## Down-state capacitance of a membrane switch that closes on a rough interface

**Question.** My capacitive switch has a metal membrane that closes onto a barium strontium titanate film. The film has relative permittivity 200 and thickness 200 nm, and the overlap is a square of side 100 µm. The closed membrane touches the film in some places and hangs above it in others. The residual air gap takes all values from 0 to 10 nm, each equally often by area, and it varies slowly sideways.

What fraction of the ideal capacitance $\varepsilon_0\varepsilon_r A/t$ is left? May I put the mean gap into the series-capacitor formula? And what does "slowly" have to mean when the permittivity is this high?

---

**Answer.** With $h$ the largest gap, $t$ the film thickness and $A$ the overlap area, slow lateral variation gives

$$C_0=\frac{\varepsilon_0A}{h}\ln(1+u),\qquad \frac{C_0}{C_{\rm id}}=\frac{\ln(1+u)}{u},\qquad u=\frac{\varepsilon_r h}{t}.$$

The mean gap gives a smaller value than this. "Slowly" can be made quantitative: $C_0$ is a lower bound on the capacitance, and an upper bound exceeds it by an amount proportional to the square of the largest slope. Both bounds are derived below.

### 1. Premises and conventions

Let $z$ point upward, with $x$ and $y$ in the plane of the film.

1. The bottom electrode is the plane $z=0$. The film fills $0<z<t$ and has a flat top. It is linear, isotropic and homogeneous, with relative permittivity $\varepsilon_r\ge 1$, and it holds no free charge.
2. The lower face of the membrane is the surface $z=t+g(x,y)$, where $0\le g\le h$. All roughness is thus assigned to this face. The space between film and membrane has permittivity $\varepsilon_0$ and holds no free charge.
3. Both electrodes are perfect conductors. The bottom is at potential 0 and the membrane at $V>0$. The fields are static, and the gap profile does not change with $V$.
4. The normal component of the field vanishes on the vertical side walls that bound the area $A$. This excludes the fringing field at the rim.
5. The gap is continuous, and its slope satisfies $|\nabla g|\le m$ wherever the slope exists, which is everywhere except on a set of zero area.
6. The gap is uniformly distributed: the part of the area with a gap between $g$ and $g+dg$ is $A\,dg/h$.

The ideal capacitance belongs to $g=0$ everywhere:

$$C_{\rm id}=\frac{\varepsilon_0\varepsilon_rA}{t}.$$

Two abbreviations shorten the algebra:

$$a=\frac{t}{\varepsilon_r},\qquad s(x,y)=a+g(x,y).$$

The length $a$ is the thickness of an air layer with the same capacitance per area as the film. In terms of it, $C_{\rm id}=\varepsilon_0A/a$ and $u=h/a$.

### 2. One column with a constant gap

Take first a gap that does not depend on $x$ and $y$. The field is then vertical. There is no free charge at the top of the film, so the displacement has the same magnitude $D$ in film and air. The field magnitudes are

$$E_{\rm film}=\frac{D}{\varepsilon_0\varepsilon_r},\qquad E_{\rm air}=\frac{D}{\varepsilon_0}.$$

The voltage is the sum of the two drops:

$$V=\frac{D\,t}{\varepsilon_0\varepsilon_r}+\frac{D\,g}{\varepsilon_0}=\frac{D}{\varepsilon_0}(a+g).$$

The charge per area on the membrane equals $D$, so the capacitance per area is

$$c(g)=\frac{D}{V}=\frac{\varepsilon_0}{a+g}.$$

If each small patch of the rough interface is treated as such a column, the patches share the same two electrodes and their capacitances add:

$$C_0=\int_A\frac{\varepsilon_0}{s}\,dA.$$

This is so far a definition of $C_0$. The true capacitance $C$ of the rough structure also involves lateral fields. The next two sections enclose $C$ between bounds.

### 3. The column sum is a lower bound

Let $\phi$ be the true potential and $\varepsilon$ the local permittivity, equal to $\varepsilon_0\varepsilon_r$ in the film and $\varepsilon_0$ in the air. Since $\nabla\cdot(\varepsilon\nabla\phi)=0$, the divergence theorem gives

$$\int\varepsilon|\nabla\phi|^2\,dv=\oint\phi\,\varepsilon\,\frac{\partial\phi}{\partial n}\,dS=VQ=CV^2.$$

Here $n$ points out of the field region. The bottom electrode contributes nothing because $\phi=0$ there, and the side walls contribute nothing by premise 4. On the membrane, $\phi=V$ and $\varepsilon\,\partial\phi/\partial n$ is the surface charge density, whose integral is $Q$. The contributions from the two sides of the film's top cancel, because $\phi$ and the normal component of $\varepsilon\nabla\phi$ are continuous there.

Now let $\mathbf F$ be any vector field with three properties: it has zero divergence in each layer, its normal component is continuous at $z=t$, and it has no normal component on the side walls. Let $Q_F$ be its upward flux into the membrane. The same theorem gives

$$\int\mathbf F\cdot\nabla\phi\,dv=VQ_F.$$

Write the integrand as $(\mathbf F/\sqrt\varepsilon)\cdot(\sqrt\varepsilon\,\nabla\phi)$ and apply the Cauchy–Schwarz inequality:

$$V^2Q_F^2\le\left(\int\frac{|\mathbf F|^2}{\varepsilon}\,dv\right)\left(\int\varepsilon|\nabla\phi|^2\,dv\right)=CV^2\int\frac{|\mathbf F|^2}{\varepsilon}\,dv.$$

Therefore

$$C\ge\frac{Q_F^2}{\displaystyle\int|\mathbf F|^2/\varepsilon\;dv}.$$

Choose the vertical field $\mathbf F=(\varepsilon_0V/s)\,\hat{\mathbf z}$. It does not depend on $z$, so its divergence is zero. Its normal component is the same on both sides of the film's top, and it runs parallel to the side walls. Its flux into the membrane can be computed on the projected area, even where the membrane is tilted:

$$Q_F=\int_A\frac{\varepsilon_0V}{s}\,dA=C_0V.$$

The denominator follows by integrating over $z$ in each column:

$$\int\frac{|\mathbf F|^2}{\varepsilon}\,dv=\int_A\frac{\varepsilon_0^2V^2}{s^2}\left(\frac{t}{\varepsilon_0\varepsilon_r}+\frac{g}{\varepsilon_0}\right)dA=\int_A\frac{\varepsilon_0V^2}{s}\,dA=C_0V^2.$$

The quotient is $C_0^2V^2/(C_0V^2)$, and so

$$C\ge C_0.$$

This step did not use the slope bound. Under premises 1–4, lateral fields can raise the capacitance above the column sum but cannot lower it.

### 4. An upper bound that contains the slope

Let $\psi$ be any continuous trial potential with $\psi=0$ on the bottom electrode and $\psi=V$ on the membrane, and with finite field energy. Put $\psi=\phi+\chi$, so that $\chi=0$ on both electrodes. Then

$$\int\varepsilon|\nabla\psi|^2dv=\int\varepsilon|\nabla\phi|^2dv+2\int\varepsilon\nabla\phi\cdot\nabla\chi\,dv+\int\varepsilon|\nabla\chi|^2dv.$$

The middle integral becomes a surface integral of $\chi\,\varepsilon\,\partial\phi/\partial n$. It vanishes on the electrodes because $\chi=0$, and on the side walls because $\partial\phi/\partial n=0$. The last integral is not negative. Hence

$$C\le\frac1{V^2}\int\varepsilon|\nabla\psi|^2\,dv.$$

For $\psi$ take the potential that each column would have on its own:

$$\frac{\psi}{V}=\begin{cases}\dfrac{z}{\varepsilon_r s}, & 0\le z\le t,\\ \dfrac{a+z-t}{s}, & t\le z\le t+g.\end{cases}$$

At $z=t$ both lines give $a/s$. At $z=0$ the value is 0, and at $z=t+g$ it is 1, so the trial potential is allowed.

**Vertical part.** The derivative of $\psi/V$ with respect to $z$ is $1/(\varepsilon_rs)$ in the film and $1/s$ in the air. Per area, this part contributes

$$\varepsilon_0\varepsilon_r\frac{t}{\varepsilon_r^2s^2}+\varepsilon_0\frac{g}{s^2}=\varepsilon_0\frac{a+g}{s^2}=\frac{\varepsilon_0}{s}.$$

Its integral over the area is $C_0$.

**Lateral part.** The trial potential depends on $x$ and $y$ through $g$. At fixed $z$,

$$\nabla_\parallel\frac{\psi}{V}=-\frac{1}{s}\,\frac{\psi}{V}\,\nabla g.$$

The film contributes, per area,

$$\varepsilon_0\varepsilon_r|\nabla g|^2\int_0^t\frac{z^2}{\varepsilon_r^2s^4}\,dz=\frac{\varepsilon_0|\nabla g|^2\,t^3}{3\varepsilon_rs^4}=\frac{\varepsilon_0|\nabla g|^2}{3s^4}\,\varepsilon_r^2a^3,$$

where $t=\varepsilon_ra$ was used. With $\zeta=z-t$, the air contributes

$$\varepsilon_0|\nabla g|^2\int_0^g\frac{(a+\zeta)^2}{s^4}\,d\zeta=\frac{\varepsilon_0|\nabla g|^2}{3s^4}\,(s^3-a^3).$$

Adding the vertical and lateral parts gives

$$C\le\int_A\frac{\varepsilon_0}{s}\left\{1+\frac{|\nabla g|^2}{3}\left[1+(\varepsilon_r^2-1)\frac{a^3}{s^3}\right]\right\}dA.$$

Since $s\ge a$, the square bracket is at most $\varepsilon_r^2$. With $|\nabla g|\le m$ this yields a compact pair of bounds:

$$C_0\le C\le C_0\left(1+\frac{\varepsilon_r^2m^2}{3}\right).$$

A sufficient meaning of "slowly" is therefore $\varepsilon_rm\ll1$. A small slope alone does not ensure that this bound is tight, because the slope is multiplied by the permittivity. If the gap rises evenly from 0 to $h$ over a lateral length $\ell$, then $m=h/\ell$ and the condition reads $\ell\gg\varepsilon_rh$.

### 5. Averaging over the uniform gap

Premise 6 turns the area integral for $C_0$ into an integral over the gap:

$$C_0=\frac{\varepsilon_0A}{h}\int_0^h\frac{dg}{a+g}=\frac{\varepsilon_0A}{h}\ln\frac{a+h}{a}=\frac{\varepsilon_0A}{h}\ln\!\left(1+\frac{\varepsilon_rh}{t}\right).$$

Division by $C_{\rm id}=\varepsilon_0A/a$ gives the remaining fraction:

$$\eta(u)=\frac{C_0}{C_{\rm id}}=\frac ah\ln\!\left(1+\frac ha\right)=\frac{\ln(1+u)}{u}.$$

The lost fraction is $1-\eta$.

The same averaging sharpens the upper bound. Replace $|\nabla g|^2$ by $m^2$, which can only raise the right-hand side, and use

$$\int_0^h\frac{a^3}{(a+g)^4}\,dg=\frac13\left[1-\frac{1}{(1+u)^3}\right].$$

The result is

$$C_0\le C\le C_0(1+\delta),\qquad \delta=\frac{m^2}{3}\left[1+(\varepsilon_r^2-1)\,\frac{1-(1+u)^{-3}}{3\ln(1+u)}\right].$$

At fixed $\varepsilon_r$ and $u$, $\delta$ tends to zero as $m^2$. The capacitance then tends to $C_0$, which proves the logarithmic formula in the limit of slow lateral variation.

### 6. What the logarithm says

**More roughness, less capacitance.** Substituting $g=hx$ in the average gives

$$\eta(u)=\int_0^1\frac{dx}{1+ux}.$$

For every $x>0$ the integrand falls as $u$ grows, so $\eta$ falls too. It starts from 1 at $u=0$. The roughness enters through $h/a$, the ratio of the largest gap to the air-equivalent thickness of the film. At fixed $h$ and $t$, a higher permittivity therefore makes the lost fraction larger.

**The mean gap underestimates $C_0$.** Inserting $g=h/2$ in the column formula gives the fraction

$$\eta_{\rm mean}=\frac{a}{a+h/2}=\frac{1}{1+u/2}.$$

To compare, pair the gaps $h/2-y$ and $h/2+y$, which occupy equal areas. With $b=a+h/2$,

$$\frac12\left(\frac1{b-y}+\frac1{b+y}\right)=\frac{b}{b^2-y^2}\ge\frac1b.$$

Each pair carries at least the capacitance of two patches at the mean gap, and more if $y\neq0$. Hence $\eta>\eta_{\rm mean}$ for $u>0$. For small $u$ the two expansions are

$$\eta=1-\frac u2+\frac{u^2}{3}-\dots,\qquad \eta_{\rm mean}=1-\frac u2+\frac{u^2}{4}-\dots$$

They share the linear term, and their difference begins with $u^2/12$.

**Where the capacitance sits.** The part of the area with gaps below $g$ supplies the share $\ln(1+g/a)/\ln(1+u)$ of $C_0$. Setting this share to one half gives

$$g_{1/2}=a\left(\sqrt{1+u}-1\right).$$

The corresponding area fraction is

$$\frac{g_{1/2}}{h}=\frac{\sqrt{1+u}-1}{u}=\frac{1}{1+\sqrt{1+u}}.$$

This is less than one half for $u>0$: the closest patches supply more than their share of the charge.

**A thinner film gains less than expected from the ideal formula.** Halving $t$ at fixed $\varepsilon_r$ and $h$ doubles both $C_{\rm id}$ and $u$. The column sum grows by the factor

$$\frac{\ln(1+2u)}{\ln(1+u)}<2,$$

because $(1+u)^2=1+2u+u^2>1+2u$. The added capacitance is

$$\frac{\varepsilon_0A}{h}\ln\frac{1+2u}{1+u}<\frac{\varepsilon_0A}{h}\ln2.$$

The right-hand side contains neither $t$ nor $\varepsilon_r$. Doubling the permittivity at fixed thickness changes $u$ in the same way and has the same limit.

### 7. Numbers for your switch

Your data are $\varepsilon_r=$ 200, $t=$ 200 nm, $h=$ 10 nm and a square overlap of side 100 µm. To fix the slope, I use a model profile with an assumed ramp length $\ell=$ 10 µm. Along $x$ the gap rises linearly from 0 to $h$ over one length $\ell$, falls linearly to 0 over the next, and so on; it is constant along $y$. The side of the square holds a whole number of ramps. On each ramp equal intervals of $g$ occupy equal lengths, so the gap is uniformly distributed as premise 6 requires.

The air-equivalent film thickness and the roughness parameter are

- $a=t/\varepsilon_r=$ 1 nm,
- $u=h/a=$ 10.

The capacitances and fractions follow:

| Quantity | Value |
|---|---|
| ideal capacitance $C_{\rm id}$ | 88.5 pF |
| column sum $C_0$ | 21.2 pF |
| remaining fraction $\eta$ | 24.0 % |
| lost fraction $1-\eta$ | 76.0 % |
| fraction from the mean gap, $\eta_{\rm mean}$ | 16.7 % |

Half of $C_0$ comes from places where the gap is below 2.32 nm, which make up 23.2 % of the area. Halving the film thickness with the same gap profile would multiply $C_0$ by 1.27, while the ideal capacitance would double.

How much of the ideal capacitance would be left with a smoother or rougher interface, and how well would the mean gap predict it? The plot shows $\eta$ and $\eta_{\rm mean}$ against the largest gap $h$, with $\varepsilon_r=$ 200 and $t=$ 200 nm held fixed, and the vertical line marks your gap of 10 nm. Both fractions fall most steeply at small gaps, where they nearly coincide; at larger gaps the mean-gap value lies clearly below the column sum.

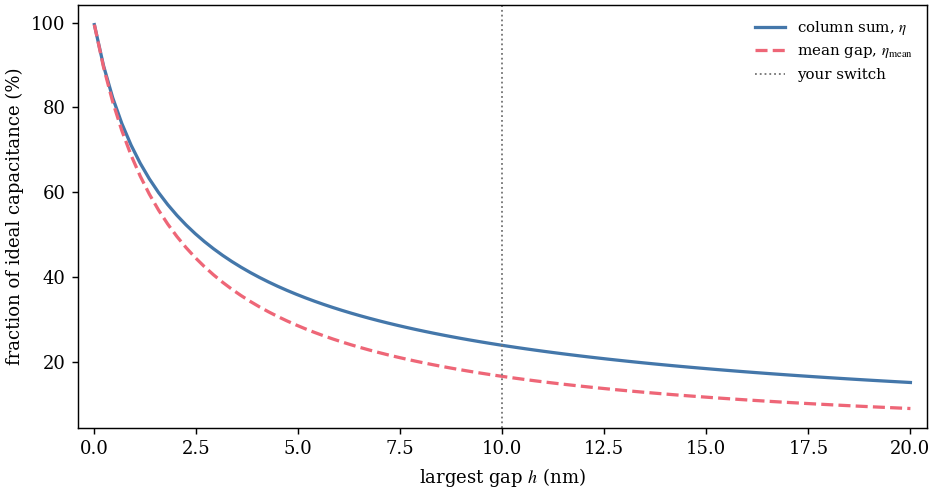

The slope of the model profile is $m=h/\ell=$ 0.00100, and the bound of section 5 gives $\delta=$ 0.00185. The capacitance of this model switch, lateral fields included, therefore lies between 21.23 pF and 21.27 pF. The rough interface costs it between 75.98 % and 76.02 % of the ideal down-state capacitance.